# Varshni formula: its limits and its mismatch with phonon statistics

The Varshni formula for a band gap at absolute temperature $T$ is

$$E_g(T)=E_g(0)-\frac{\alpha T^2}{T+\beta},\qquad \alpha,\beta>0 .$$

The Bose form, for one phonon frequency $\omega$ with $\Theta=\hbar\omega/k_B$, is

$$E_g(T)=E_b-a\left(1+\frac{2}{e^{\Theta/T}-1}\right)=E_b-a\coth\frac{\Theta}{2T},\qquad a,\Theta>0 .$$

Here $E_b$ is the bare gap, without phonon coupling. The zero-point shift is defined as $E_g(0)-E_b$, so it is $-a$ in the Bose form.

**Result.** The Varshni gap has the limits

$$E_g(T)\to\begin{cases}E_g(0)-\alpha T^2/\beta, & T\to0,\\[2pt] E_g(0)-\alpha T+\alpha\beta-\alpha\beta^2/T, & T\to\infty,\end{cases}$$

up to terms of higher order in $T$ and in $1/T$, respectively. Matching means that both forms share $E_g(0)$, the high-temperature slope and the high-temperature intercept. It gives

$$\beta=\frac{\Theta}{2},\qquad E_g(0)-E_b=-\alpha\beta .$$

The forms then still differ in two ways:

- At low $T$ the Varshni shift is quadratic, while the Bose shift is exponentially small.
- At high $T$ the Varshni $1/T$ term is three times the Bose term $-\alpha\Theta^2/(12T)$.

## Route 1: expand both gaps

**Varshni, low $T$.** Take $T^2/\beta$ out of the fraction and expand the rest:

$$\frac{T^2}{T+\beta}=\frac{T^2}{\beta}\,\frac{1}{1+T/\beta}=\frac{T^2}{\beta}-\frac{T^3}{\beta^2}+\dots$$

**Varshni, high $T$.** Polynomial division gives the identity

$$\frac{T^2}{T+\beta}=T-\beta+\frac{\beta^2}{T+\beta}.$$

The last term is $\beta^2/T+O(T^{-2})$. Multiplication by $-\alpha$ gives the stated high-temperature limit.

**Bose, high $T$.** Put $y=\Theta/(2T)$, which is small. Then

$$\coth y=\frac{1+y^2/2+\dots}{y\,(1+y^2/6+\dots)}=\frac1y+\frac y3+O(y^3),$$

and therefore

$$E_g(T)=E_b-\frac{2a}{\Theta}T-\frac{a\Theta}{6T}+O(T^{-3}).$$

**Matching.** Equal slopes require $2a/\Theta=\alpha$, so $a=\alpha\Theta/2$. Equal intercepts require $E_b=E_g(0)+\alpha\beta$. Since $E_b=E_g(0)+a$ in the Bose form, $a=\alpha\beta$. The two expressions for $a$ give $\beta=\Theta/2$, and the zero-point shift is $-a=-\alpha\beta$.

**The $1/T$ terms.** With $a=\alpha\Theta/2$ the Bose term is $-\alpha\Theta^2/(12T)$. The Varshni term is

$$-\frac{\alpha\beta^2}{T}=-\frac{\alpha\Theta^2}{4T}=3\left(-\frac{\alpha\Theta^2}{12T}\right).$$

**Bose, low $T$.** The matched shift is

$$E_g(0)-E_g(T)=\frac{\alpha\Theta}{e^{\Theta/T}-1}\to\alpha\Theta\,e^{-\Theta/T},$$

which vanishes faster than any power of $T$. It has no $T^2$ term.

## Route 2: integrate the missing slope

Let $s(T)=-dE_g/dT$. Suppose that $s$ is continuous, that it tends to $\alpha$ at high $T$, and that $T^2(\alpha-s)$ tends to a finite limit $C$. Integration from zero temperature gives

$$E_g(T)=E_g(0)-\alpha T+J-\int_T^\infty(\alpha-s)\,dT',\qquad J=\int_0^\infty(\alpha-s)\,dT' .$$

The remaining integral tends to $C/T$. Thus $J$ is the intercept measured from $E_g(0)$, and the next term is $-C/T$.

**Varshni.** Differentiation gives

$$s=\alpha\left[1-\frac{\beta^2}{(T+\beta)^2}\right].$$

Hence

$$J=\alpha\int_0^\infty\frac{\beta^2\,dT}{(T+\beta)^2}=\alpha\beta,\qquad C=\alpha\beta^2 .$$

At low $T$ the slope is $s\to2\alpha T/\beta$, and its integral is $\alpha T^2/\beta$. Both Varshni limits follow.

**Bose.** With $y=\Theta/(2T)$, the derivative is

$$s=\frac{2a}{\Theta}\,\frac{y^2}{\sinh^2y}.$$

Since $y/\sinh y\to1$ at high $T$, equal slopes require $2a/\Theta=\alpha$. From $dT=-\Theta\,dy/(2y^2)$,

$$J=\frac{\alpha\Theta}{2}\int_0^\infty\left(\frac1{y^2}-\frac1{\sinh^2y}\right)dy=\frac{\alpha\Theta}{2}\left[\coth y-\frac1y\right]_0^\infty=\frac{\alpha\Theta}{2}.$$

The bracket is 1 at the upper limit and 0 at the lower one. For $C$, use $\sinh y=y(1+y^2/6+\dots)$:

$$1-\frac{y^2}{\sinh^2y}=\frac{y^2}{3}+O(y^4),\qquad C=\alpha\lim_{T\to\infty}\frac{T^2y^2}{3}=\frac{\alpha\Theta^2}{12}.$$

**Comparison.** Equal $J$ gives $\beta=\Theta/2$. In the Bose form $J=a$, so the zero-point shift is $-J=-\alpha\beta$. The ratio of the two values of $C$ is $12\beta^2/\Theta^2=3$.

At low $T$, $\sinh y\to e^y/2$, so the Bose slope tends to $\alpha(\Theta/T)^2e^{-\Theta/T}$. This is the derivative of $\alpha\Theta e^{-\Theta/T}$, and the exponential law follows again.

## Numbers for silicon

Take the given Varshni parameters $E_g(0)=$ 1.170 eV, $\alpha=$ 0.473 meV/K and $\beta=$ 636 K. At 300 K they give a gap of 1.125 eV. The compiled value at that temperature is 1.12 eV (Wing 2021).

| Quantity after matching | Value |
|---|---|
| $\Theta=2\beta$ | 1272 K |
| Zero-point shift $-\alpha\beta$ | −301 meV |
| Bare gap $E_g(0)+\alpha\beta$ | 1.471 eV |
| $\alpha\beta^2$ (Varshni) | 191 eV K |
| $\alpha\Theta^2/12$ (Bose) | 63.8 eV K |

The compiled transverse optical frequency of silicon is 517 cm⁻¹ at 300 K (Ioffe Institute). It corresponds to a phonon temperature of 744 K, below the matched $\Theta$. A Bose form with this frequency and the same $\alpha$ has a zero-point shift of −176 meV. The shift read from the Varshni intercept therefore depends on the large $\Theta$ that the matching imposes.

The gap reductions $E_g(0)-E_g(T)$ of the two matched forms are:

| $T$ (K) | Varshni (meV) | Bose (meV) |
|---:|---:|---:|
| 100 | 6.43 | 0.00180 |
| 300 | 45.5 | 8.80 |
| 600 | 138 | 82.1 |
| 1200 | 371 | 319 |

The Varshni reduction is the larger one at every $T>0$. With $u=\beta/T$ the two reductions are $\alpha T/(1+u)$ and $2\alpha Tu/(e^{2u}-1)$, and

$$e^{2u}-1>2u+2u^2=2u(1+u).$$

At high $T$ their difference tends to $2\alpha\beta^2/(3T)$.

Matching $E_g(0)$, the high-temperature slope and the intercept gives the two gap curves plotted here against $T$, with $E_g(0)=$ 1.170 eV, $\alpha=$ 0.473 meV/K, $\beta=$ 636 K and $\Theta=2\beta$. Both start from the same gap and approach the same straight line, which extrapolates back to the bare gap at $T=0$. In between, the Varshni curve lies below the Bose curve, which stays flat to higher temperature and comes closer to the line.

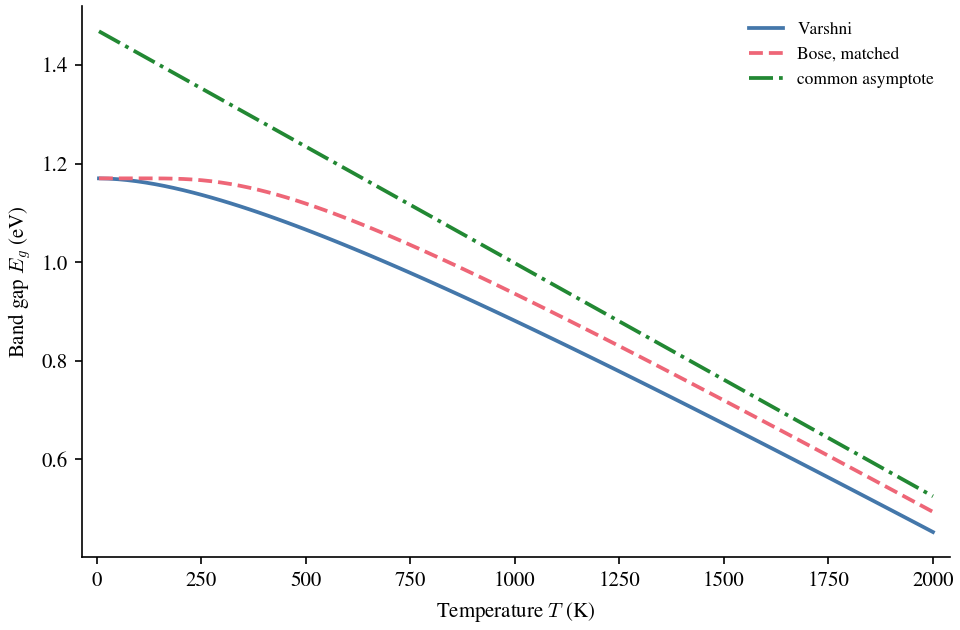

## What a spread of frequencies changes

Replace the single mode by modes with positive weights $w_i$, where $\sum_iw_i=1$ and $w_i$ is the share of mode $i$ in the high-temperature slope:

$$E_g(0)-E_g(T)=\alpha\sum_i\frac{w_i\Theta_i}{e^{\Theta_i/T}-1}.$$

For finitely many modes, the high-temperature expansion can be added term by term. With $\langle\cdot\rangle$ the $w_i$-weighted mean, matching gives $\beta=\langle\Theta\rangle/2$, and the $1/T$ term is $-\alpha\langle\Theta^2\rangle/(12T)$. The ratio of the Varshni term to this term is

$$\frac{3\langle\Theta\rangle^2}{\langle\Theta^2\rangle}\le3,$$

with equality for a single frequency. The $1/T$ terms agree if the variance of $\Theta$ is $2\langle\Theta\rangle^2$. The low-temperature mismatch remains: a finite sum of modes with $\Theta_i>0$ is still exponentially small and has no $T^2$ term.

## What each route assumes

**Both routes** take $\alpha$, $\beta$, $a$ and $\Theta$ as positive and independent of temperature. Both extend the two formulas to $T\to\infty$ as mathematical functions. Reading the intercept as the bare gap rests on the Bose form, because the Varshni formula contains no $E_b$.

**Route 1** assumes that the gap is known in closed form and can be expanded at each end of the temperature range. It matches coefficients and needs no information from intermediate temperatures.

**Route 2** assumes a continuous slope with a finite limit $\alpha$ and a deficit $\alpha-s$ that falls as $1/T^2$. It needs no expansion of the gap itself, but the intercept $J$ uses the slope at all temperatures.